Electrical linewidth of a damascene copper line, and why it is not the top width

A cross-bridge resistor turns two resistance readings and one length into a linewidth. A line with sloping walls has a different width at every height, so one has to establish which width the readings give. The first answer worked out below, that they give the width at the top, is wrong. The mended derivation shows that they give the width averaged over the height of the line.

1. The structure and its readings

The structure is a pattern of trenches in a dielectric, filled with copper and polished flat. One part is a wide cross with four arms. Next to it lies a narrow straight line, the bridge, with two voltage taps a distance L apart. A current I_c is passed between two neighbouring arms of the cross, and the voltage V_c is read between the other two. A current I_b is passed along the bridge, and the voltage V_b is read between the taps. Polarities are chosen so that V_c/I_c and V_b/I_b are positive.

Let x run along the bridge, y across it from its centre line, and z upward from the trench floor at z = 0 to the polished surface at z = t. The model has four premises.

(a) The copper is an ohmic conductor with a uniform, isotropic resistivity ρ, and the currents are steady. The dielectric and any trench liner carry no current. All widths and thicknesses refer to the copper.

(b) The resistivity ρ and the thickness t are the same in the cross and in the bridge.

(c) The cross is a plane sheet without holes, of thickness t up to its rim. Its four contacts lie on the rim, are points in plan view and extend through the thickness. A quarter turn carries the cross into itself and each contact into the next.

(d) The bridge is a prism fed through equipotential end faces normal to x. The taps draw no current and do not disturb the flow.

The walls of the bridge are planes, each tilted by an angle θ from the vertical so that the trench opens upward. With W_top the width at the polished surface, the width at height z is

w(z) = W_top − 2(t − z) tan θ.   (1)

The width at the floor is W_bot = W_top − 2t tan θ, and we require W_bot ≥ 0.

For the numbers we take a model line with the assumed values ρ = 20 Ω nm, t = 200 nm, W_top = 100 nm and θ = 5°. Every numerical result below belongs to this model. The taps are L = 100 μm apart, and lines of the same section are laid out in an array with pitch p = 200 nm. The readings, calculated from the model with equations (5) and (6) below, are

cross: V_c = 0.2206 mV at I_c = 10 mA,
bridge: V_b = 12.12 mV at I_b = 0.1 mA.

The aim is to find the top width of the line and the gap between neighbouring lines at the polished surface.

2. A wrong attempt

The following argument contains one false line, and both of its answers are wrong.

Line 1. The van der Pauw formula for a symmetric sheet gives the sheet resistance,

R_s = (π/ln 2)(V_c/I_c) = 0.1000 Ω.

Line 2. The resistance of the bridge between the taps is R_b = V_b/I_b = 121.2 Ω. It equals that of R_b/R_s = 1212 squares of the sheet in series.

Line 3. A strip of length L that contains this number of squares has the width

W_e = R_s L/R_b = (π/ln 2)(V_c/I_c) L/(V_b/I_b) = 82.5 nm.   (2)

We call W_e the electrical width.

Line 4. Squares are counted in plan view. Seen from above, the copper is a strip bounded by its two top edges. Neither the thickness nor the resistivity appears in (2), so the shape of the line below the surface cannot matter, and

W_top = W_e = 82.5 nm.   (3, wrong)

Line 5. The gap between neighbouring lines at the surface is then p − W_e = 117.5 nm (wrong).

3. The symptom

The model line was given a top width of 100 nm, so (3) has failed to return it. The failure can also be detected without knowing the top width. If (3) were right, lines with the same top width would give the same W_e whatever their depth.

Take three structures with the same top width, wall angle and resistivity, and with assumed depths of 150, 200 and 250 nm. Each has its own cross of the same depth as its bridge, so each obeys premise (b). At the currents stated above they give:

t (nm) | V_c (mV) | V_b (mV) | R_s (Ω) | W_e (nm)
150 | 0.2942 | 15.35 | 0.1333 | 86.9
200 | 0.2206 | 12.12 | 0.1000 | 82.5
250 | 0.1765 | 10.24 | 0.08000 | 78.1

The supposed top width falls by 8.7 nm from the shallowest trench to the deepest, although the three lines look identical from above. It falls by equal amounts for equal steps in depth. This drift is the symptom: a quantity that changes when copper is added at the floor of a trench, with the top edges held fixed, cannot be the distance between those edges.

A second check needs a single structure of known depth and wall angle. Build the trapezoid that the attempt implies, with top width 82.5 nm, depth 200 nm and walls at 5°. Its floor is 47.5 nm wide, and its area is A* = t(W_e − t tan θ). A prism of that section has the resistance

ρL/A* = R_s L/(W_e − t tan θ) = 153.8 Ω.

This exceeds the reading R_b = 121.2 Ω by 26.9 %. The inferred line does not reproduce the measurement from which it was inferred. The ratio of the two resistances is W_e/(W_e − t tan θ), which becomes 1 at θ = 0, so the discrepancy points to the walls.

4. The faulty line

Lines 1 to 3 stand. Line 1 follows from premise (c), as shown in the next section; line 2 applies the definition of resistance; line 3 defines W_e. Line 5 inherits its error from line 4, which is the faulty one.

Counting squares in plan view assigns the sheet resistance R_s = ρ/t to every part of the strip seen from above. That requires a copper thickness t under every point of the strip. For θ > 0 the local thickness h(y) of the bridge is instead

h(y) = t for |y| ≤ W_bot/2,
h(y) = (W_top/2 − |y|)/tan θ for W_bot/2 < |y| ≤ W_top/2.

Along each edge runs a band of width t tan θ in which the thickness falls linearly from t to zero. The mean thickness of such a band is t/2, so it holds half the copper that line 4 credits to it. The two bands together occupy a width 2t tan θ in plan view but hold as much copper as a full-thickness strip of width t tan θ.

Line 4 also misreads the absence of t from (2). That formula can be evaluated without knowing t, but the bridge reading that enters it depends on the whole cross-section, including the part hidden below the top edges.

5. The mended derivation

The cross. Begin with a sheet of thickness t that fills a half-plane. A current I entering at a point of the edge spreads radially. At distance r it crosses a half-cylinder of area πrt, so the field is ρI/(πrt) = IR_s/(πr), with R_s = ρ/t. The potential is −(IR_s/π) ln r plus a constant. It satisfies Laplace's equation, and no current crosses the edge away from the contact.

Place contacts 1, 2, 3, 4 in this order along the edge, with successive spacings d₁, d₂, d₃. If the current enters at 1 and leaves at 2, superposition gives

φ = (IR_s/π) ln(r₂/r₁),

where r₁ and r₂ are the distances from those contacts. Define R₁₂ = (φ₄ − φ₃)/I for this arrangement. Define R₂₃ = (φ₁ − φ₄)/I for a current that enters at 2 and leaves at 3. Inserting the distances gives

R₁₂ = (R_s/π) ln[(d₁ + d₂)(d₂ + d₃)/(d₂(d₁ + d₂ + d₃))],
R₂₃ = (R_s/π) ln[(d₁ + d₂)(d₂ + d₃)/(d₁d₃)].

Since d₂(d₁ + d₂ + d₃) + d₁d₃ = (d₁ + d₂)(d₂ + d₃), the spacings drop out of the combination

exp(−πR₁₂/R_s) + exp(−πR₂₃/R_s) = 1.   (4)

This is van der Pauw's relation. By the Riemann mapping theorem, the cross, being simply connected, can be mapped conformally onto the half-plane, with its rim going to the edge. A conformal map preserves Laplace's equation, the insulating boundary, the contact currents and the potentials at corresponding points. Hence (4) holds for the cross as well. The quarter-turn symmetry makes R₁₂ = R₂₃ = V_c/I_c, so each exponential equals 1/2, and

V_c/I_c = (ln 2/π) R_s = (ln 2/π) ρ/t.   (5)

The bridge. Try the potential φ = −Ex with constant E. It satisfies Laplace's equation and is constant on each end face. Its current density E/ρ points along x and is therefore parallel to the floor, the walls and the top of the prism, whatever the shape of the section. All boundary conditions are met, and by the uniqueness theorem this is the solution.

The current density is thus uniform over the section, whose area we call A. Then I_b = EA/ρ and V_b = EL, so that

R_b = V_b/I_b = ρL/A, with A = ∫₀ᵗ w(z) dz.   (6)

The combination. Insert (5) and (6) into the definition (2):

W_e = (ρ/t) L/(ρL/A) = A/t = (1/t) ∫₀ᵗ w(z) dz.   (7)

The electrical width is the width averaged over the height. Equivalently, it is the width of the rectangle that has the same height and the same area as the line. Equation (7) holds for any profile w(z), since the form (1) has not been used in deriving it.

If the line is nowhere wider than at its top, then

W_top − W_e = (1/t) ∫₀ᵗ [W_top − w(z)] dz

is the mean of a non-negative function. For a continuous profile it vanishes if and only if w(z) = W_top at every height. For every other such profile, line 4 underestimates the top width.

For the plane walls of (1) the integral is A = W_top t − t² tan θ, and therefore

W_e = W_top − t tan θ = (W_top + W_bot)/2 = w(t/2).   (8)

The electrical width of a trapezoidal line is its width at half height. The mended form of line 4 reads

W_top = W_e + t tan θ = 82.5 nm + 17.5 nm = 100.0 nm,

and the mended line 5 gives a gap p − W_top = 100.0 nm. The floor is 65.0 nm wide.

Equations (7) and (8) also fix the sense in which the cross-bridge result is independent of the film. The resistivity cancels for any profile. The thickness cancels as a common factor in the conductances of cross and bridge, so for vertical walls W_e is the width of the line at any t. For sloping walls the mean width itself depends on t. At fixed top width, dW_e/dt = −tan θ = −0.0875, which accounts for the drift in section 3.

6. Recovering the top width

One pair of readings does not determine the top width. A line with vertical walls and a width of 82.5 nm has the same area as the model line of equal depth, so at equal resistivity it gives the same V_c and the same V_b. Further information is needed, such as the product t tan θ used above.

A series of bridges of different widths at one depth does not supply it. Suppose that each top width differs from the width drawn in the layout, W_drawn, by a common unknown offset Δ. Then (8) gives W_e = W_drawn + Δ − t tan θ. A plot of W_e against W_drawn has unit slope and the intercept Δ − t tan θ, in which the offset and the wall slope cannot be separated.

A series of depths does supply it, provided that W_top, θ and ρ are common to all the structures. Substituting t = ρ/R_s in (8) gives

W_e = W_top − (ρ tan θ)/R_s.   (9)

A plot of W_e against 1/R_s is a straight line with intercept W_top and slope −ρ tan θ. Both plotted quantities come from the electrical readings and L. Let a single prime mark a shallow structure and a double prime a deep one. Multiplying (9) by R_s for each and subtracting eliminates ρ tan θ:

W_top = (R_s′W_e′ − R_s″W_e″)/(R_s′ − R_s″).   (10)

The first and last rows of the table in section 3, taken before rounding, give W_top = 100.0 nm. Neither the resistivity nor the depths nor the wall angle enters this evaluation. The same two rows give

ρ tan θ = (W_e′ − W_e″) R_s′R_s″/(R_s′ − R_s″) = 1.75 Ω nm,

and with the assumed resistivity this returns θ = 5.0°.

The extrapolation magnifies errors in the widths. For these two structures (10) reads W_top = 2.5 W_e′ − 1.5 W_e″. With the sheet resistances held fixed, an error of at most ε in each electrical width produces an error of at most 4.0 ε in the top width.

The way in which the thickness is varied decides what the intercept means. If identical trenches are polished down to different heights, the floor width is the common quantity and the top width changes. Equation (8) is then written as

W_e = W_bot + t tan θ = W_bot + (ρ tan θ)/R_s.

The slope of the plot is now positive, and its intercept is W_bot. Formula (10) applied to such a polishing series returns the width of the floor.

To which width does each kind of series extrapolate? The plot shows W_e against 1/R_s for both, at ρ = 20 Ω nm and θ = 5°, with the three structures of section 3 as points. The two straight lines cross at the model structure, but at 1/R_s = 0 the depth series reaches its common top width of 100 nm and the polishing series its common floor width of 65.0 nm.

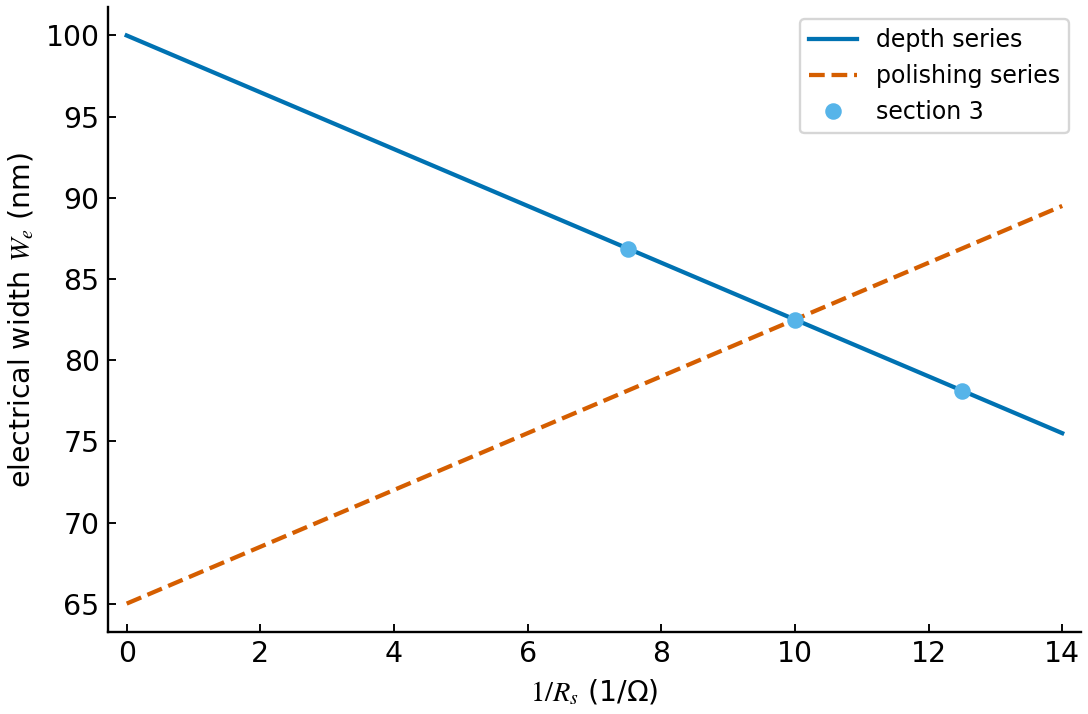

7. The size of the error

By (8), the attempt underestimates the top width by t tan θ. The relative error is

(W_top − W_e)/W_top = (t/W_top) tan θ,   (11)

the product of the aspect ratio t/W_top and the tangent of the wall angle. For the model copper line the aspect ratio is 2.0, the shortfall is 17.5 nm, and the relative error is 17.5 %. Keeping the depth and the top width and assuming other wall angles gives:

θ (degrees) | W_bot (nm) | W_e (nm) | shortfall (nm) | relative error (%)
1 | 93.0 | 96.5 | 3.5 | 3.5
2 | 86.0 | 93.0 | 7.0 | 7.0
5 | 65.0 | 82.5 | 17.5 | 17.5
10 | 29.5 | 64.7 | 35.3 | 35.3

At fixed depth and angle the shortfall is the same for all widths, so the relative error grows as 1/W_top when the line is narrowed. The condition W_bot ≥ 0 limits it to 1/2. That limit is reached for a V-shaped trench, whose electrical width is half its top width.

To keep the relative error below a tolerance f, the walls must satisfy tan θ < f W_top/t. For f = 2 % and the aspect ratio of the model line, they must stand within 0.573° of the vertical.

The shortfall in width reappears as an excess in the gap. The attempt gives 117.5 nm where the model has 100.0 nm, an overestimate of 17.5 %. For a potential difference U between neighbouring lines, the lateral field averaged along the straight path between their facing top edges is U divided by the gap. The attempt puts this mean field too low by 14.9 %.

Quantities that depend on the area of the section are given correctly by W_e, because W_e t = A. The resistance per unit length is R_s/W_e = 1.21 Ω/μm, and the current density is I_b/(W_e t). Here the false identification does harm in the opposite direction: putting the true top width in place of W_e multiplies both quantities by W_e/W_top and makes each too low by 17.5 %.

8. The role of equal thickness and resistivity

Equations (7) to (11) rest on premises (a) to (d), and (8) to (11) also on the plane walls of (1). To isolate the role of premise (b), give the cross its own uniform values ρ_c and t_c, and the bridge its own ρ_b and t_b. Equations (5) and (6) still hold separately, and (2) becomes

W_e = (ρ_c/ρ_b)(t_b/t_c)(W_top − t_b tan θ).   (12)

At equal thicknesses, a bridge with a higher resistivity than its cross has an electrical width below its mean width. At equal resistivities, a cross thinner than its bridge raises the electrical width above the mean width, and this can cancel the effect of the walls. The cancellation occurs when t_c/t_b = 1 − (t_b/W_top) tan θ. For the model bridge, a cross of thickness 165.0 nm would give W_e = 100 nm, although the walls still slope at 5° and the floor is still 65.0 nm wide. Agreement between the electrical width and an independently known top width therefore does not establish vertical walls unless premise (b) has been established as well.